Dear colleague,

An electron added to CaMnO3 turns one Mn4+ into Mn3+, and its e_g orbital doublet then couples to two local distortions. Here is the derivation of the resulting polaron's energy and quasiparticle weight when hopping between sites is switched off.

PREMISES

I treat a model site. The t2g core is inert, and the e_g electron's spin is locked to it and drops out. The two distortion modes have equal frequency Ω, are harmonic, and couple linearly. Without an e_g electron they are undisplaced and uncoupled. The temperature is zero, and ħ = 1. With Pauli matrices σ in the basis (3z²−r², x²−y²) and g > 0,

H = Ω(a†a + b†b) + g[σ_z(a + a†) + σ_x(b + b†)].

The bare orbital energy and the phonon zero-point energy Ω are subtracted. I write α = g/Ω.

THE CONSERVED QUANTITY

Rename τ_x = σ_z, τ_y = σ_x, τ_z = σ_y. This is a cyclic permutation, so the τ obey the Pauli algebra. Let ↑ and ↓ be the eigenstates of τ_z, and let τ_± = (τ_x ± iτ_y)/2. Define circular phonons

c = (a − ib)/√2, d = (a + ib)/√2.

They are independent bosons, and a†a + b†b = c†c + d†d. Inserting τ_x = τ_+ + τ_− and τ_y = −i(τ_+ − τ_−) gives

H = Ω(c†c + d†d) + √2 g[τ_+(c + d†) + τ_−(c† + d)].

Consider J = c†c − d†d + τ_z/2. The operator τ_+ raises τ_z/2 by 1, while c and d† each lower c†c − d†d by 1. The other two terms are the Hermitian conjugates. Hence J commutes with H.

THE CONTINUED FRACTION

Put the electron into ↑ with no phonons, the state |↑,0,0⟩, where the labels are the orbital, n_c and n_d. It has J = 1/2. The states with this J are

|2m⟩ = |↑,m,m⟩ and |2m+1⟩ = |↓,m+1,m⟩, m = 0, 1, 2, ...

The number in the short label is the total phonon number. The ladder operators give

⟨2m+1|H|2m⟩ = √2 g √(m+1) (through c†),
⟨2m+2|H|2m+1⟩ = √2 g √(m+1) (through d†).

So H is a chain with nearest-neighbour links, whose squares are 2g², 2g², 4g², 4g², 6g², 6g², ... Eliminating the sites of such a chain from the far end gives, for G(ω) = ⟨↑,0,0|(ω − H)⁻¹|↑,0,0⟩,

G(ω) = 1/(ω_0 − 2g²/(ω_1 − 2g²/(ω_2 − 4g²/(ω_3 − 4g²/(ω_4 − ...))))), with ω_n = ω − nΩ.

The lowest pole is the polaron energy E of this sector, and its residue is the weight Z = |⟨↑,0,0|ψ⟩|². The sector J = −1/2 gives the same E and Z for ↓. The weight is therefore Z for an electron added to any normalised combination of the two e_g orbitals.

For weak coupling, write G = 1/(ω − Σ) with Σ = 2g²/(ω − Ω) + O(g⁴). Then Z = 1/(1 − Σ′(E)) = 1 − 2α² + O(α⁴).

STRONG COUPLING: THE RADIAL PROBLEM

Use coordinates a + a† = √2 q_a and b + b† = √2 q_b, with (q_a, q_b) = r(cos θ, sin θ). The coupling becomes √2 g r(τ_+ e^(−iθ) + τ_− e^(iθ)). A state with J = 1/2 has the form

ψ = F(r)|↑⟩ + G₁(r) e^(iθ)|↓⟩.

Set r₀ = √2 α, ε = E/Ω and

u_∓ = √(πr) (F ∓ G₁), normalised by ∫(u_−² + u_+²)dr = 1.

The factor √r turns the two-dimensional Laplacian for angular momentum l into −½ d²/dr² + (l² − 1/4)/(2r²). This centrifugal term is −1/(8r²) for F and 3/(8r²) for G₁. Their mean is 1/(8r²), and their difference couples u_− to u_+:

[−½ d²/dr² + r²/2 − r₀r − 1 + 1/(8r²)] u_− − u_+/(4r²) = ε u_−
[−½ d²/dr² + r²/2 + r₀r − 1 + 1/(8r²)] u_+ − u_−/(4r²) = ε u_+

Now let α be large. First drop the terms in 1/r². Since r²/2 − r₀r = (r − r₀)²/2 − r₀²/2, the lower branch is an oscillator centred at r₀:

u₀ = π^(−1/4) exp[−(r − r₀)²/2], ε₀ = −r₀²/2 + 1/2 − 1 = −α² − 1/2.

At r = 0 this function is exponentially small, so the boundary there does not alter the orders kept below.

The term 1/(8r²), evaluated at r₀, shifts ε by 1/(8r₀²) = 1/(16α²). Therefore

E = −g²/Ω − Ω/2 + Ω/(16α²) + O(Ω/α⁴).

The −Ω/2 arises because one of the two modes, the angular one, has lost its zero-point energy.

STRONG COUPLING: THE WEIGHT

The phonon vacuum is π^(−1/2) exp(−r²/2). Its overlap with F is

A = ∫ √r exp(−r²/2) (u_− + u_+) dr, Z = A².

With u₀ inserted, the exponent is −r²/2 − (r − r₀)²/2 = −(r − r₀/2)² − r₀²/4. The integral therefore comes from r near r₀/2, far from the centre of u₀, and the dropped terms must be checked there.

Write u_− = u₀(1 + w). To first order in 1/(8r²), and with w″ dropped because it is smaller by a further factor r₀⁻²,

(r − r₀) w′ = 1/(8r₀²) − 1/(8r²).

The solution with w(r₀) = 0, which preserves the norm to this order, is

w = [ln(r/r₀) + 1 − r₀/r]/(8r₀²), so w(r₀/2) = −(1 + ln 2)/(8r₀²).

For the upper branch, the second radial equation balances 2r₀r u_+ against u_−/(4r²). Hence u_+/u_− = 1/(8r₀r³) to leading order, which is of order r₀⁻⁴ at r₀/2. Both changes vanish as α grows, so u₀ gives the leading weight.

Expanding √r about r₀/2, where the Gaussian has variance 1/2, gives

∫ √r exp[−(r − r₀/2)²] dr = √π √(r₀/2) [1 − 1/(4r₀²) + ...].

Hence A = π^(1/4) √(r₀/2) exp(−r₀²/4) [1 − (3 + ln 2)/(8r₀²) + ...]. Squaring, with r₀ = √2 α,

Z = √(π/2) α exp(−α²) [1 − (3 + ln 2)/(8α²) + O(α⁻⁴)].

COMPARISON WITH HOLSTEIN

For one orbital and one mode, H = Ωa†a + g(a + a†). Shifting a by α gives E = −g²/Ω and a coherent ground state with weight Z_H = exp(−α²). At the same large α the Jahn-Teller weight is larger, by the factor √(π/2) α to leading order. At small α the order reverses: 1 − 2α² against 1 − α².

WHAT Z DOES TO HOPPING

Let T be the 2×2 matrix of orbital hopping between two sites, each with its own modes. To first order in T, the polaron must leave its old site in the phonon vacuum and form from the vacuum on the new one. Each step contributes a factor A and preserves the orbital label ↑ or ↓. The polaron doublet therefore hops with the matrix Z T.

ILLUSTRATION: AN e_g ELECTRON ON Mn3+

For the model site in electron-doped CaMnO3 I assume Ω = 70 meV and g = 140 meV, so α = 2.00. Diagonalising the chain, cut off after 60 states, and evaluating the formulas gives:

Energy E from the chain: −313.6 meV
−g²/Ω − Ω/2: −315.0 meV
The same with Ω/(16α²) added: −313.9 meV

Weight Z from the chain: 0.0408
√(π/2) α exp(−α²): 0.0459
The same with the bracket through order α⁻²: 0.0406
Holstein weight exp(−α²): 0.0183

At these assumed parameters the Jahn-Teller polaron has 2.23 times the Holstein weight. To first order in T, its hopping matrix is 0.0408 T, against 0.0183 times the bare hopping for a Holstein polaron with the same g and Ω.

The coupling g is varied in the plot at fixed Ω = 70 meV, and the curves give the Jahn-Teller weight divided by the Holstein weight, from the chain and from the leading strong-coupling formula. The chain's ratio first dips below 1, so the Holstein polaron has the larger weight at weak coupling, and then rises through 1. At large g it approaches the strong-coupling line from below.

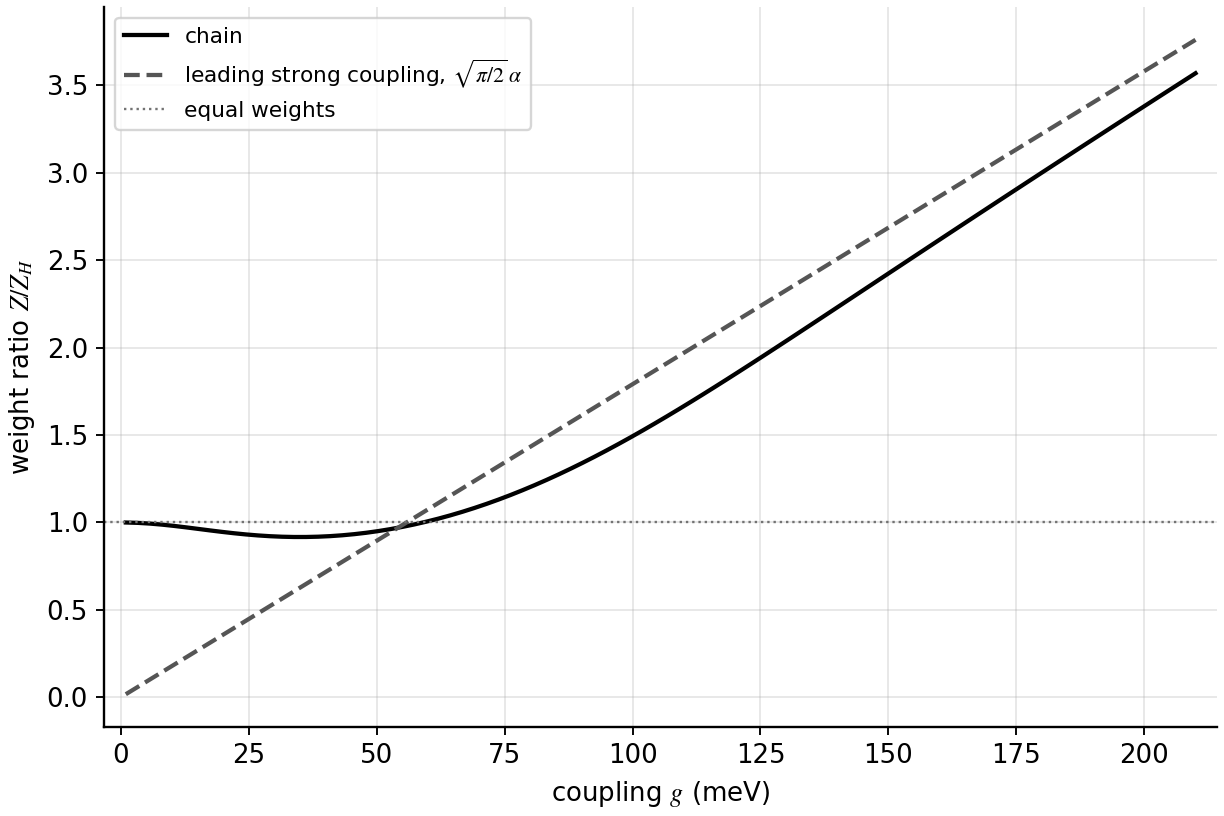

